Read noise from the circular moment of a photon-counting histogram

Conventions. A jot collects N electrons in a frame, N = 0, 1, 2, … The readout adds Gaussian noise ε with mean 0 and standard deviation s, independent of N. The output voltage is V = V₀ + G(N + ε), with V₀ the offset and G > 0 the gain in volts per electron. Signals are expressed in electrons, so x and s are pure numbers. E[·] is the mean over frames, Var the variance, ln the natural logarithm, and i² = −1. The jot of these notes is a model with mean exposure μ = 2 electrons and read noise s = 0.22 electron rms. Its charge is Poisson distributed unless a problem says otherwise.

PROBLEM 1. The histogram

(a) Write the probability density of x = (V − V₀)/G for charge probabilities Pₙ.
(b) Find the mean and variance of x.
(c) Evaluate the density of the model jot at the peak x = 2 and in the valley x = 3/2.

Solution

(a) With V₀ and G known, x = N + ε. Given N = n, x is Gaussian around n. Summing over n gives

p(x) = Σₙ Pₙ g(x − n), g(y) = exp(−y²/(2s²)) / (s√(2π)).

(b) The noise has mean 0, so E[x] = E[N]. Independence adds the variances: Var x = Var N + s².

(c) For Poisson charge Pₙ = e^(−μ) μⁿ/n!. The first weights are

P₀ = 0.135
P₁ = 0.271
P₂ = 0.271
P₃ = 0.180

The sum in (a) gives p(2) = 0.491 and p(3/2) = 0.0742 per electron. The heights depend on both the charge weights Pₙ and the noise s. The next problems separate the two.

PROBLEM 2. The Gaussian average

Show that E[exp(ikε)] = exp(−k²s²/2) for real k. Evaluate it at k = 2π for the model jot.

Solution

The density g is even, so the sine part of the average vanishes:

φ(k) = ∫ g(y) cos(ky) dy, over all y.

Differentiate with respect to k:

φ′(k) = −∫ y g(y) sin(ky) dy.

The Gaussian obeys y g(y) = −s² g′(y). Insert this and integrate by parts; the boundary terms vanish because g does:

φ′(k) = s² ∫ g′(y) sin(ky) dy = −s² k ∫ g(y) cos(ky) dy = −s² k φ(k).

With φ(0) = 1 the solution is φ(k) = exp(−k²s²/2).

At k = 2π this becomes exp(−2π²s²). For s = 0.22 the value is 0.3847.

PROBLEM 3. Integer charge drops out

The offset used in the calibration may be wrong by a constant, so that x = N + ε + b. The gain is correct.

(a) Find the circular moment z = E[exp(2πix)] for arbitrary Pₙ.
(b) Find s from R = |z|.
(c) What does the phase of z contain?

Solution

(a) The exponential factorises:

exp(2πix) = exp(2πiN) · exp(2πiε) · exp(2πib).

N is an integer, so exp(2πiN) = 1 in every frame. The charge has left the expression before any average is taken. Problem 2 supplies the remaining mean:

z = exp(2πib) exp(−2π²s²).

(b) The offset factor has modulus 1. Hence

R = exp(−2π²s²), s = √(−ln R / (2π²)).

R falls strictly from 1 towards 0 as s rises from 0, so each R between 0 and 1 belongs to one s. Neither the exposure nor the form of Pₙ enters. The gain must be known; a constant offset error has no effect on s.

(c) The phase is 2πb. It fixes b up to an integer number of electrons. For b = 0.1 the phase is 0.628 rad, and R keeps the value 0.3847.

PROBLEM 4. The folded histogram

Keep the fractional part u of x, 0 ≤ u < 1, and set b = 0.

(a) Show that the density f(u) contains no Pₙ.
(b) Express f(u) through R.
(c) Evaluate f at u = 0 and u = 1/2 for the model jot.

Solution

(a) All x that differ by an integer j share one u:

f(u) = Σⱼ p(u + j) = Σₙ Pₙ Σⱼ g(u + j − n).

For fixed n, replace j − n by m. The inner sum becomes Σₘ g(u + m) over all integers m, the same for every n. Since Σₙ Pₙ = 1,

f(u) = Σₘ g(u + m).

Every charge peak lands on the same folded peak.

(b) f has period 1 and is even. Its Fourier coefficient of order ν is

∫₀¹ f(u) cos(2πνu) du = ∫ g(y) cos(2πνy) dy = exp(−2π²ν²s²) = R^(ν²).

The second integral runs over all y, because the shifted unit intervals tile the line. Therefore

f(u) = 1 + 2 Σ R^(ν²) cos(2πνu), with ν = 1, 2, 3, …

The circular moment is the first Fourier coefficient of the folded histogram.

(c) The series gives f(0) = 1.81 and f(1/2) = 0.274. These heights depend on s alone.

PROBLEM 5. Two exposures, one noise

Record A has Poisson charge with mean 2. Record B comes from the same jot with P₀ = 1/5, P₁ = 1/2, P₃ = 3/10 and no other charges.

(a) Compare mean, variance and R of the two records.
(b) Someone assumes Poisson charge in both and computes s² as Var x − E[x]. What results?

Solution

(a) In record B,

E[N] = 1/2 + 3 · 3/10 = 1.40
Var N = 1/2 + 9 · 3/10 − E[N]² = 1.24

Problem 1 adds s² to each charge variance:

Record A: mean 2, variance 2.048, R = 0.3847
Record B: mean 1.40, variance 1.288, R = 0.3847

Mean and variance differ; R agrees by Problem 3.

(b) A Poisson variable has Var N = E[N], so record A returns s² = 0.0484. Record B returns

Var N + s² − E[N] = −0.112.

This is negative, so it is no noise variance. The variance method needs Var N from a separate premise. The circular moment needs N to be an integer.

PROBLEM 6. A wrong gain lets the exposure back in

The gain used is slightly too small, so the computed signal is x′ = (1 + δ)(N + ε).

(a) Find R′ = |E[exp(2πix′)]| for Poisson charge.
(b) Find the apparent noise s′ for δ = 0.02.
(c) Can the gain be calibrated by choosing the δ that maximises R′?

Solution

(a) The factor exp(2πi(1 + δ)N) equals exp(2πiδN), since N is an integer. Its Poisson mean is

Σₙ e^(−μ) μⁿ exp(2πiδn)/n! = exp[μ(exp(2πiδ) − 1)].

The modulus is exp[−μ(1 − cos 2πδ)]. The noise factor follows from Problem 2 with k = 2π(1 + δ). Thus

R′ = exp[−μ(1 − cos 2πδ) − 2π²(1 + δ)²s²].

(b) Put R′ into the formula of Problem 3:

s′² = (1 + δ)²s² + μ(1 − cos 2πδ)/(2π²).

For small δ, 1 − cos 2πδ ≈ 2π²δ², and

s′² ≈ (1 + δ)²s² + μδ².

The full expression gives s′ = 0.2262 against the true s = 0.22. The exposure now matters, through the term μδ².

(c) Maximising R′ means minimising s′². Set the derivative of the small-δ form to zero:

2(1 + δ)s² + 2μδ = 0, so δ* = −s²/(μ + s²).

For the model jot δ* = −0.0236. The maximum does not lie at the correct gain: shrinking the scale also shrinks the noise. Inserting δ* gives

s′² = s²μ/(μ + s²),

hence s′ = 0.2174, which is below the true value. If μ is known, the relation can be solved for the true noise: s² = μs′²/(μ − s′²). 

All three curves meet at the true noise at δ = 0, yet each has its minimum at a negative δ. They show the apparent noise s′ from the full expression against the gain error δ for three mean exposures μ, with s = 0.22 electron rms held fixed. With larger exposure the minimum moves closer to the correct gain and becomes sharper.

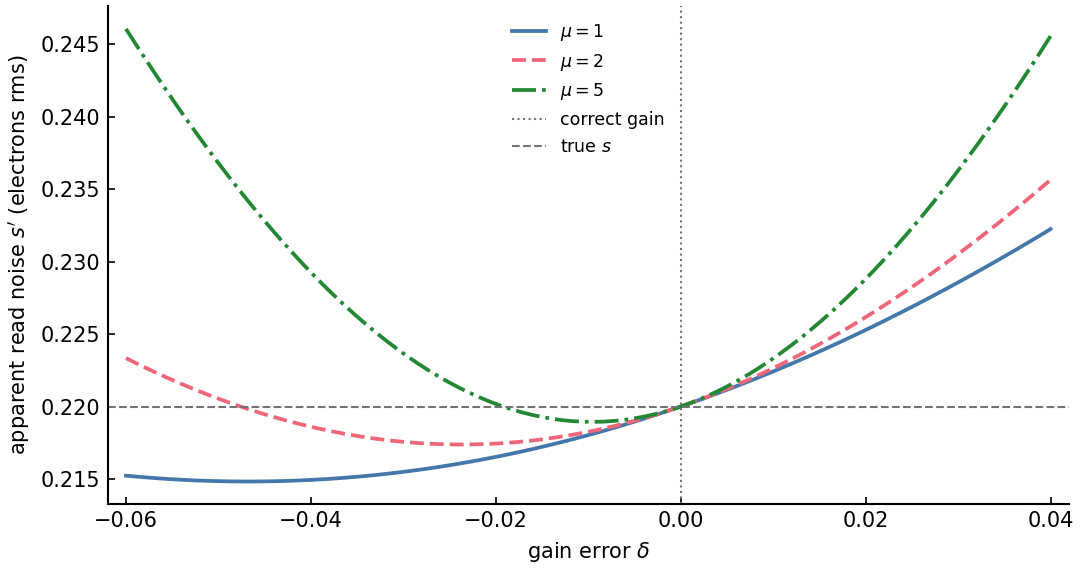

PROBLEM 7. A finite number of frames

Let ẑ = (1/M) Σₐ exp(2πixₐ) be the average over M frames. The noise values ε of different frames are independent; gain and offset are constant.

(a) Find E[|ẑ|²] and an unbiased estimate of R².
(b) Find the standard error of s to first order in the fluctuation of ẑ.
(c) How many frames give a relative standard error of 0.01?

Solution

(a) Expand |ẑ|² as a double sum over frames. The M diagonal terms equal 1. Each of the M(M − 1) other terms has mean R², by independence. So

E[|ẑ|²] = [M + M(M − 1)R²]/M² = R² + (1 − R²)/M.

The finite sample raises the mean of |ẑ|². Solving for R² gives the unbiased estimate

(M|ẑ|² − 1)/(M − 1).

By Problem 3 each term exp(2πixₐ) depends on εₐ and b alone. The exposure may therefore change from frame to frame.

(b) Turn the phase reference so that z = R is real. Write ẑ = R + v + iw with small real v and w. Then |ẑ| = R + v to first order. The variance of v is that of cos(2πε), divided by M. From cos² θ = (1 + cos 2θ)/2 and E[cos(4πε)] = exp(−8π²s²) = R⁴,

Var v = [(1 + R⁴)/2 − R²]/M = (1 − R²)²/(2M).

The slope is dR/ds = −4π²sR. Hence

σ(s) = (1 − R²) / (4π²sR √(2M)).

With M = 10000 frames and s = 0.22, σ(s) = 0.00180 electron.

(c) Set σ(s) = ρs and solve for M:

M = (1 − R²)² / [2(4π²s²Rρ)²].

For ρ = 0.01:

s = 0.15: R = 0.641, M = 5340
s = 0.22: R = 0.385, M = 6720
s = 0.4: R = 0.0425, M = 6.91 × 10⁴

Of these three cases, the noisiest needs the most frames. Its R is the smallest, and R stands in the denominator.

PROBLEM 8. Bins of finite width

The histogram has q bins per electron, with q an integer of at least 3. Bin centres lie at j/q, with j any integer. Each x is replaced by the centre of its bin. Find the binned moment A and its relation to R.

Solution

The binned phase factor is a staircase T(x) that equals exp(2πij/q) throughout bin j. It has period 1 because q is an integer. Its Fourier coefficient of order ν is

[sin(πν/q)/(πν)] Σⱼ exp[2πij(1 − ν)/q], with j = 0, …, q − 1.

The sum equals q if ν = 1 + kq with integer k, and 0 otherwise. The surviving coefficients are

cₖ = (−1)ᵏ q sin(π/q) / [π(1 + kq)].

The partial sums of this Fourier series are bounded, and x has a density, so the mean may be taken term by term. Problem 2 gives

E[T] = Σₖ cₖ exp[2πi(1 + kq)b] R^((1 + kq)²).

The term k = 0 has modulus c₀R, with

c₀ = (q/π) sin(π/q).

Now bound the rest. For k ≠ 0, |1 + kq| ≥ |k|(q − 1). Therefore |cₖ/c₀| ≤ 1/(q − 1), and (1 + kq)² − 1 ≥ |k|q(q − 2). Summing the geometric series on both sides of k = 0, the other terms relative to c₀R are together at most

[2/(q − 1)] · t/(1 − t), t = R^(q(q − 2)).

For q = 10 and the model jot this bound is 1.4 × 10⁻³⁴. With these terms dropped,

A = |E[T]| = c₀R, R = A/c₀.

For q = 10, c₀ = 0.98363. Dividing by c₀ removes the smearing due to the bin width.

PROBLEM 9. The jot histogram

The model jot has μ = 2 and s = 0.22. Its histogram has q = 10 bins per electron, with correct gain and b = 0. The bin fractions are computed from Problem 1 by integrating p(x) over each bin. Charges up to n = 12 are included; the Poisson weight left out is 2.1 × 10⁻⁷. Bins whose centres differ by an integer are then added. The folded fractions Fᵣ, with centres r/q, are

r = 0: 0.17980
r = 1 and r = 9: 0.16248 each
r = 2 and r = 8: 0.12004 each
r = 3 and r = 7: 0.07333 each
r = 4 and r = 6: 0.04005 each
r = 5: 0.02839

(a) Recover the read noise from these fractions without using μ.
(b) What follows if the bin width is ignored?
(c) Give the standard error for M = 10000 frames.

Solution

(a) The fractions are symmetric under r → q − r, so the sine sum vanishes. The cosine sum is

A = F₀ − F₅ + 2(F₁ − F₄) cos(π/5) + 2(F₂ − F₃) cos(2π/5) = 0.37837.

Remove the bin factor of Problem 8:

R = A/c₀ = 0.38467.

Apply Problem 3:

−ln R = 0.95538
s² = −ln R/(2π²) = 0.04840
s = 0.2200 electron rms.

This is the noise with which the histogram was built. The mean exposure shaped the original peaks, but it was not used in the recovery.

(b) Setting R = A gives s = 0.2219. The excess in s² is −ln c₀/(2π²) = 8.36 × 10⁻⁴.

(c) With b = 0 the mean phase factor is real. The variance of the measured A is, to first order,

σ(A)² = [Σᵣ Fᵣ cos²(2πr/q) − A²]/M.

Since R = A/c₀, the relative errors of R and A agree. The slope from Problem 7 then gives

σ(s) = σ(A)/(4π²sA) = 0.00184 electron.

The result for a record of 10000 frames is s = 0.2200 ± 0.0018 electron rms, where the central value is the one from the expected fractions. It rests on integer charge, independent Gaussian noise, a known gain and a constant offset.